# Overlap resistance when the electrode is resistive too

**Model.** A carbon nanotube network electrode lies on the nanotube channel of a printed transistor over $0<x<d$. The channel current reaches the overlap at $x=0$, the near end. The lead is attached to the electrode at $x=d$, the far end. I want the resistance $R$ that the overlap puts in series with the rest of the transistor.

I take both networks as uniform ohmic sheets of width $W$, with sheet resistances $R_s$ (channel) and $R_m$ (electrode). They are joined by a uniform ohmic contact of specific resistance $r_c$ (resistance times area). The state is steady, everything varies along $x$ alone, and no current leaves through the other edges. I write

$$S=R_s+R_m,\qquad \lambda=\sqrt{r_c/S},\qquad D=d/\lambda .$$

Currents $i_s$ and $i_m$ count as positive along $+x$, from channel to lead, and $i_s+i_m=I$.

## Wrong attempt: the result of this section is false

Ohm's law in the sheets and across the contact gives

$$V_s'=-\frac{R_s i_s}{W},\qquad V_m'=-\frac{R_m i_m}{W},\qquad i_s'=-\frac{W}{r_c}(V_s-V_m).$$

I differentiate the third equation and insert the other two, with $i_m=I-i_s$:

$$i_s''=\frac{1}{\lambda^2}\left(i_s-\frac{R_m}{S}I\right).$$

All the current is in the channel at the near end and in the electrode at the far end, so $i_s(0)=I$ and $i_s(d)=0$. Hence

$$\frac{i_s(x)}{I}=\frac{1}{S}\left[R_m+\frac{R_s\sinh\frac{d-x}{\lambda}-R_m\sinh\frac{x}{\lambda}}{\sinh D}\right].$$

The contact equation then gives the voltage across the contact at the near end. With $r_c/(S\lambda)=\lambda$,

$$V_s(0)-V_m(0)=-\frac{r_c}{W}\,i_s'(0)=\frac{I\lambda}{W}\left[R_s\coth D+\frac{R_m}{\sinh D}\right].$$

I divide by the current and call the quotient the overlap resistance:

$$R=\frac{V_s(0)-V_m(0)}{I}\quad\Longrightarrow\quad RW=\lambda\left[R_s\coth D+\frac{R_m}{\sinh D}\right]\qquad\text{(wrong)}.$$

Its derivative with respect to $d$ is $-(R_s+R_m\cosh D)/\sinh^2 D$, which is negative. I conclude, wrongly, that a longer overlap is better at every length.

## The symptom

I let $r_c\to0$ at fixed $d$. Then $\lambda\to0$, $\coth D\to1$ and $1/\sinh D\to0$, so my formula gives $R\to0$.

That cannot be right. With a perfect contact the two sheets share one potential at each $x$ and act as parallel resistors of length $d$. The current must still cross them from $x=0$ to the lead at $x=d$, which costs

$$RW=\frac{R_sR_m}{S}\,d .$$

A second check fails as well. If I exchange the two sheets and mirror the overlap, $x\to d-x$, I get the same two-terminal problem with the current reversed. The resistance must therefore be symmetric in $R_s$ and $R_m$. For $d\gg\lambda$ my formula tends to $\lambda R_s$, which is not.

## The faulty line

The differential equation, the boundary conditions and the near-end voltage are sound. The fault is

$$R=\frac{V_s(0)-V_m(0)}{I}.$$

I fed the current at the far end of the electrode but took the voltage to its near end. The electrode's own voltage drop between $x=0$ and $x=d$ is missing. The series resistance needs the potentials at the two places where the current enters and leaves:

$$R=\frac{V_s(0)-V_m(d)}{I}=\frac{V_s(0)-V_m(0)}{I}+\frac{V_m(0)-V_m(d)}{I}.$$

## Mended derivation

The first term is the near-end result above. For the second I integrate the electrode current $i_m=I-i_s$. Since $(\cosh D-1)/\sinh D=\tanh(D/2)$,

$$\frac{V_m(0)-V_m(d)}{I}=\frac{R_m}{W}\int_0^d\frac{i_m}{I}\,dx=\frac{R_m}{SW}\left[R_s d+(R_m-R_s)\lambda\tanh\frac{D}{2}\right].$$

I write $\tanh(D/2)=\coth D-1/\sinh D$ and collect terms. The coefficient of $\lambda\coth D/S$ is

$$R_s(R_s+R_m)+R_m(R_m-R_s)=R_s^2+R_m^2,$$

and that of $\lambda/(S\sinh D)$ is

$$R_m(R_s+R_m)-R_m(R_m-R_s)=2R_sR_m.$$

So

$$\boxed{RW=\frac{R_sR_m}{S}\,d+\frac{\lambda}{S}\left[(R_s^2+R_m^2)\coth\frac d\lambda+\frac{2R_sR_m}{\sinh(d/\lambda)}\right]}$$

This is symmetric in the two sheets and has the right limit for $r_c\to0$.

**The optimum.** Differentiating, and using $R_s^2+R_m^2=S^2-2R_sR_m$, I find

$$\frac{d(RW)}{dd}=\frac{R_sR_m(\cosh D-1)^2-S^2}{S\sinh^2D}.$$

For $R_s,R_m>0$ this is negative at small $D$ and changes sign once, so the resistance has a single minimum, at

$$d^*=\lambda\,\operatorname{arcosh}\!\left(1+\frac{S}{\sqrt{R_sR_m}}\right).$$

If either sheet resistance goes to zero with $S$ and $r_c$ fixed, $d^*$ goes to infinity. The finite optimum needs both sheets to be resistive.

## Size of the error for the nanotube electrode

I assume $R_s=$ 40000 Ω and $R_m=$ 10000 Ω per square, and $r_c=$ 0.2 Ω cm². The overlap is $d=$ 200 µm and the width $W=$ 1000 µm. The numbers below belong to this model transistor.

The transfer length is $\lambda=$ 20 µm and the best overlap is $d^*=$ 38.5 µm, shorter than the one chosen.

| Overlap (µm) | Wrong, near-end value (Ω) | Correct $R$ (Ω) |
|---|---|---|
| 38.5 | 894 | 1110 |
| 200 | 800 | 2280 |

At the chosen overlap the slip hides 1480 Ω of electrode resistance. The wrong value is 35.1 % of the correct one.

The slip also reverses the design advice. Going from $d^*$ to the chosen overlap lowers the near-end value, but it multiplies the true resistance by 2.05.

The correct resistance passes through a minimum at $d^*$ and then climbs, while the near-end value only falls and levels off. Both are plotted against the overlap $d$, with $R_s=$ 40000 Ω and $R_m=$ 10000 Ω per square, $r_c=$ 0.2 Ω cm² and $W=$ 1000 µm held fixed.

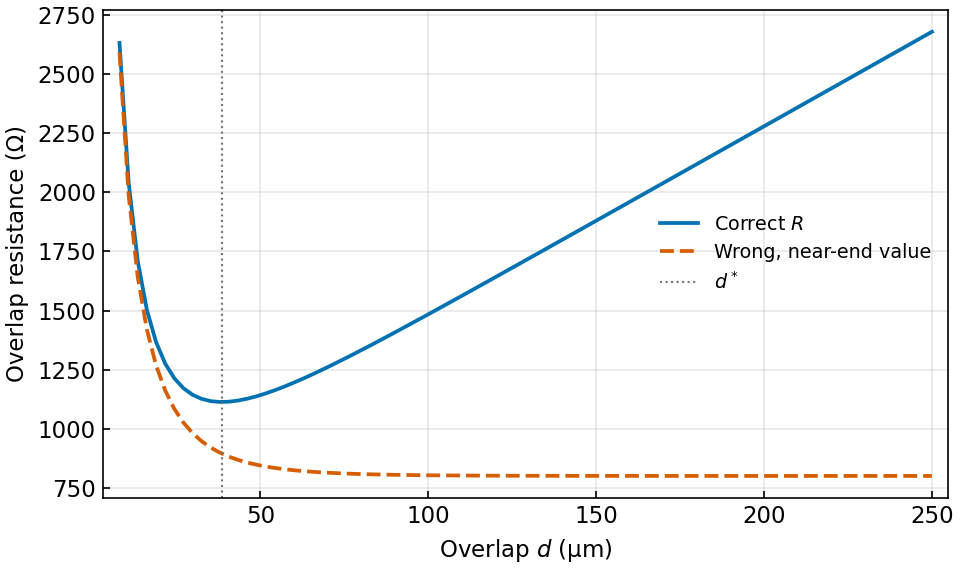

As a last check I add up the heat. Energy conservation requires

$$I^2R=\int_0^d\left[\frac{R_s i_s^2+R_m i_m^2}{W}+\frac{W(V_s-V_m)^2}{r_c}\right]dx .$$

Numerical integration with the currents above gives $R=$ 2280 Ω at the chosen overlap, in agreement with the boxed formula and not with the near-end value.